# Pyroelectric responsivity from one thermal and one electrical mode

A heated pyroelectric film has a temperature that relaxes and a voltage that relaxes. I keep exactly these two variables, solve the linear problem in closed form, and compare the solution with the general responsivity formulas.

## The statement to be compared

Power with modulation amplitude $W$ and angular frequency $\omega$ falls on a film of area $A$ and thickness $d$, which absorbs the fraction $\eta$. The current responsivity $R_i$ is the short-circuit current amplitude divided by $W$. The voltage responsivity $R_v$ is the voltage amplitude across a resistor $R$ divided by $W$. The general statement is

$$R_i=\frac{\eta pA\omega}{G\sqrt{1+\omega^2\tau_T^2}},\qquad R_v=\frac{R_iR}{\sqrt{1+\omega^2\tau_E^2}},$$

$$\tau_T=\frac HG,\qquad \tau_E=RC.$$

Here $p$ is the pyroelectric coefficient along the film normal, $G$ the thermal conductance to a heat sink, $H$ the heat capacity and $C$ the capacitance.

## The two-variable model

I take a model polar nitride film between two metal electrodes, under these premises:

- The temperature $T_0+\theta(t)$ is uniform in the film, and $T_0$ is its time average.
- The strain is constant, so $A$ and $d$ are fixed, and all coefficients are those at constant strain.
- The electrodes store no heat, so $H=c'Ad$, with $c'$ the heat capacity per volume at constant field.
- The film does not conduct, and no other capacitance is attached, so $C=\varepsilon A/d$, with $\varepsilon$ the absolute permittivity at constant temperature.
- There is no bias voltage, and the response is linear.

The normal points from electrode 1 to electrode 2, in the sense that makes $p$ positive. The voltage $V=Ed$ is the potential of electrode 1 minus that of electrode 2, and the charge on electrode 1 is $Q=AD$.

For small changes of displacement $D$ and entropy density $s$,

$$\delta D=\varepsilon E+p\,\theta,\qquad \delta s=pE+\frac{c'}{T_0}\theta .$$

The same $p$ stands in both equations because of the Maxwell relation $(\partial D/\partial T)_E=(\partial s/\partial E)_T$. Its second appearance is the electrocaloric effect.

The absorbed heat either raises the entropy or leaves through $G$:

$$H\dot\theta+AT_0p\,\dot V+G\theta=\eta W(t).$$

The current into electrode 1 is $\dot Q=C\dot V+pA\dot\theta$. With the resistor connected it equals $-V/R$, so

$$C\dot V+\frac VR=-pA\dot\theta .$$

These two equations are the whole model.

## Short circuit: the current

At $V=0$ the electrocaloric term vanishes. With time dependence $e^{i\omega t}$ I get

$$\theta=\frac{\eta W}{G(1+i\omega\tau_T)},\qquad \dot Q=i\omega pA\,\theta .$$

The modulus of $\dot Q/W$ is the general $R_i$, with no further assumption. The factor $\omega$ comes from the current following the rate of temperature change. The square root comes from the thermal mode.

## Resistor connected: the voltage

I scale the variables as

$$u=\frac{G\theta}{\eta W},\qquad v=\frac{GV}{\eta\omega pARW},\qquad x=\omega\tau_T,\qquad y=\omega\tau_E,$$

and define the dimensionless coupling

$$\kappa=\frac{T_0p^2}{c'\varepsilon}.$$

Since $HC=c'\varepsilon A^2$, the two equations become

$$\begin{pmatrix}1+ix & i\kappa xy\\ i & 1+iy\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}=\begin{pmatrix}1\\0\end{pmatrix},$$

with the solution

$$v=\frac{-i}{(1+ix)(1+iy)+\kappa xy}.$$

If I drop the electrocaloric term from the heat balance, the upper right element is zero. Then $|v|=1/\sqrt{(1+x^2)(1+y^2)}$, and

$$R_v=\frac{\eta\omega pAR}{G}\,|v|=\frac{R_iR}{\sqrt{1+\omega^2\tau_E^2}} .$$

This is the general voltage formula. Its additional premise is now visible: temperature drives voltage, but voltage does not act back on temperature. I call this the one-way model.

## What the back-action changes

The full denominator is the one-way denominator times $1+z$, with

$$|z|=\frac{\kappa xy}{\sqrt{(1+x^2)(1+y^2)}}<\kappa .$$

Thermodynamic stability requires $\kappa<1$, because the matrix of the coefficients $\varepsilon$, $p$ and $c'/T_0$ must have a positive determinant. The full $R_v$ therefore lies between $1/(1+\kappa)$ and $1/(1-\kappa)$ times the one-way value, at every frequency.

For $x,y\to\infty$ the full denominator tends to $-(1-\kappa)xy$, so the voltage is larger than the one-way value by the factor $1/(1-\kappa)$. This factor has a thermodynamic meaning. Far above the electrical corner the resistor passes no charge within a period, and $D$ stays constant. Setting $\delta D=0$ gives $E=-p\theta/\varepsilon$, and the entropy equation then yields the heat capacity at constant displacement,

$$c'_D=c'(1-\kappa).$$

So the high-frequency voltage contains $c'_D$, while the short-circuit current contains $c'$.

## Above both corners

For $\omega\tau_T\gg1$ the conductance $G$ cancels from $R_i$. For $\omega\tau_E\gg1$ the resistance $R$ cancels from $R_v$. In the one-way model

$$R_i^\infty=\frac{\eta pA}{H}=\frac{\eta p}{c'd},\qquad R_v^\infty=\frac{R_i^\infty}{\omega C}=\frac{\eta p}{c'\varepsilon A\omega}.$$

The material factors define two figures of merit:

$$F_i=\frac p{c'},\qquad F_v=\frac p{c'\varepsilon}.$$

The two can rank films in opposite order. Suppose a second film has twice the $p$ and four times the $\varepsilon$, with the same $c'$. Its $F_i$ is twice as large and its $F_v$ half as large. At equal $\eta$, $A$, $d$ and $\omega$, above both corners, it is the better current source and the poorer voltage source.

## Numbers for the model film

All film and circuit parameters here are assumed:

- geometry: $A$ = 1 cm², $d$ = 500 nm
- pyroelectric coefficient: $p$ = 10⁻⁵ C/(m² K)
- heat capacity per volume: $c'$ = 2.5 × 10⁶ J/(m³ K)
- relative permittivity: $\varepsilon/\varepsilon_0$ = 10
- absorbed fraction: $\eta$ = 0.8
- thermal conductance: $G$ = 0.01 W/K
- resistance: $R$ = 10⁷ Ω

The mean temperature is set to 300 K.

These give $H$ = 1.25 × 10⁻⁴ J/K and $C$ = 1.77 × 10⁻⁸ F. The time constants are $\tau_T$ = 0.0125 s and $\tau_E$ = 0.177 s. The thermal corner $1/(2\pi\tau_T)$ lies at 12.7 Hz and the electrical corner $1/(2\pi\tau_E)$ at 0.899 Hz.

The figures of merit are $F_i$ = 4.00 × 10⁻¹² m/V and $F_v$ = 0.0452 m²/C. The limiting current responsivity is $R_i^\infty$ = 6.40 × 10⁻⁶ A/W.

I evaluate the one-way model at three modulation frequencies $f=\omega/2\pi$:

| $f$ (Hz) | $\omega\tau_T$ | $\omega\tau_E$ | $R_i$ (A/W) | $R_v$ (V/W) | $R_i/R_i^\infty$ | $R_v/R_v^\infty$ |
|---|---|---|---|---|---|---|
| 1 | 0.0785 | 1.11 | 5.01 × 10⁻⁷ | 3.35 | 0.0783 | 0.0582 |
| 10 | 0.785 | 11.1 | 3.95 × 10⁻⁶ | 3.54 | 0.618 | 0.615 |
| 100 | 7.85 | 111 | 6.35 × 10⁻⁶ | 0.571 | 0.992 | 0.992 |

In the last row both responsivities are within 1 percent of their limiting forms. In the first row the film is below its thermal corner, and the limiting forms overstate both responsivities.

The coupling is $\kappa$ = 1.36 × 10⁻⁴. At 100 Hz the full two-by-two solution exceeds the one-way $R_v$ by the fraction 1.33 × 10⁻⁴, which respects the bound $\kappa/(1-\kappa)$.

## Where the voltage peaks

The one-way $R_v$ depends on frequency through $\omega/\sqrt{(1+\omega^2\tau_T^2)(1+\omega^2\tau_E^2)}$. I rewrite the inverse square of this factor as

$$\frac{(1+\omega^2\tau_T^2)(1+\omega^2\tau_E^2)}{\omega^2}=\left(\frac1\omega-\omega\tau_T\tau_E\right)^2+(\tau_T+\tau_E)^2 .$$

The first square vanishes at $\omega=1/\sqrt{\tau_T\tau_E}$. There the voltage responsivity has its maximum,

$$R_v^{\max}=\frac{\eta pAR}{G(\tau_T+\tau_E)} .$$

For the model film this is 4.22 V/W at 3.38 Hz. The current responsivity has no such peak: it rises monotonically with $\omega$ towards $R_i^\infty$.

The voltage responsivity peaks between the electrical and the thermal corner and falls off on both sides, while the current responsivity levels off above the thermal corner. The curves show the one-way $R_v$ divided by $R_v^{\max}$ and $R_i$ divided by $R_i^\infty$ against the modulation frequency, for the model film with $G$ = 0.01 W/K and $R$ = 10⁷ Ω held fixed.

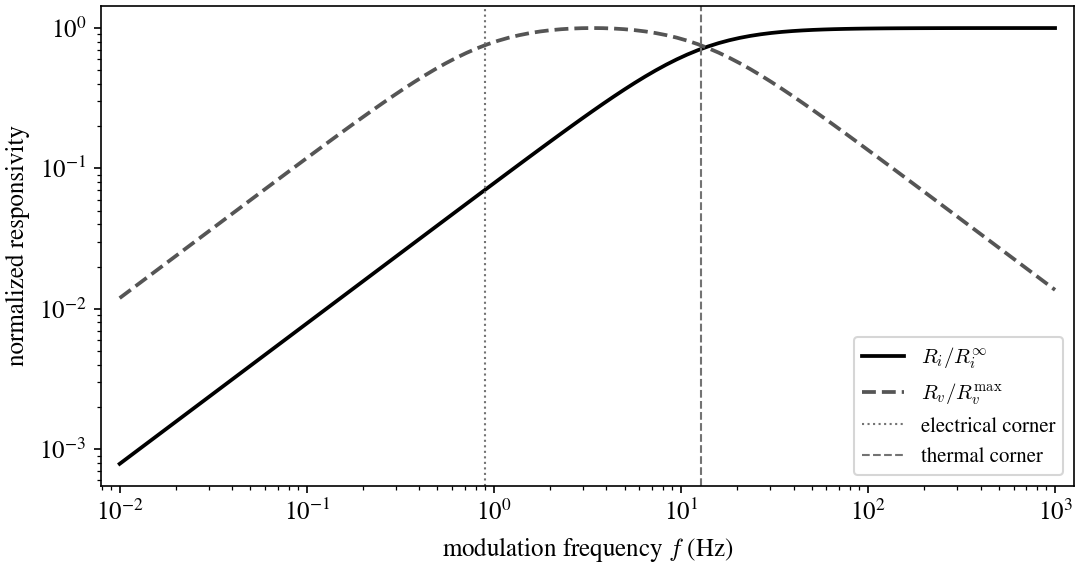

## The same two modes after a short pulse

A pulse of energy $J$, short compared with both time constants, raises the temperature by $\eta J/H$. The resistor passes no charge during the pulse, so $C\,\Delta V=-pA\,\Delta\theta$. The initial voltage in the one-way model is

$$V(0^+)=-\frac{\eta pAJ}{HC}=-\frac{\eta J}{A}F_v .$$

In short circuit the same pulse transfers the charge $\eta JF_i/d$. The figures of merit thus measure the first response to a pulse as well as the response above both corners, because in both cases neither mode has time to relax.

For $\tau_T\neq\tau_E$ the later voltage is

$$V(t)=-\frac{\eta pARJ}{G}\,h(t),\qquad h(t)=\frac{e^{-t/\tau_E}/\tau_E-e^{-t/\tau_T}/\tau_T}{\tau_T-\tau_E}.$$

The integral of $h$ over all $t>0$ is zero, so the voltage changes sign: the charge that first flows through the resistor later flows back. The Fourier transform of $h$ has the modulus $\omega/\sqrt{(1+\omega^2\tau_T^2)(1+\omega^2\tau_E^2)}$, which recovers the one-way $R_v$.

With $J$ = 10⁻⁶ J the model film warms by 0.00640 K, and the voltage jumps by 3.61 × 10⁻⁴ V in magnitude.

## Area at fixed time constants

I now change the area while holding $G/A$, $RA$ and $d$ fixed. Then $\tau_T=c'd/(G/A)$ and $\tau_E=(RA)\varepsilon/d$ do not change. The current responsivity contains $A/G$ and keeps its value at every frequency. The voltage responsivity contains the further factor $R$ and scales as $1/A$. Halving the area doubles $R_v$ and leaves $R_i$ unchanged.

## Result of the comparison

| quantity | two-variable model | relation to the general statement |
|---|---|---|
| $R_i$ | one thermal pole, $V=0$ | identical |
| $R_v$, one-way | one thermal and one electrical pole | identical |
| $R_v$, with back-action | denominator shifted by $\kappa xy$ | ratio between $1/(1+\kappa)$ and $1/(1-\kappa)$ |
| $R_v$ as $\omega\to\infty$, with back-action | $\eta p/(c'_D\varepsilon A\omega)$ | $c'$ replaced by $c'_D$ |

One thermal and one electrical variable therefore suffice for both general formulas. The current formula holds with the electrocaloric term present, and the voltage formula follows when that term is left out of the heat balance.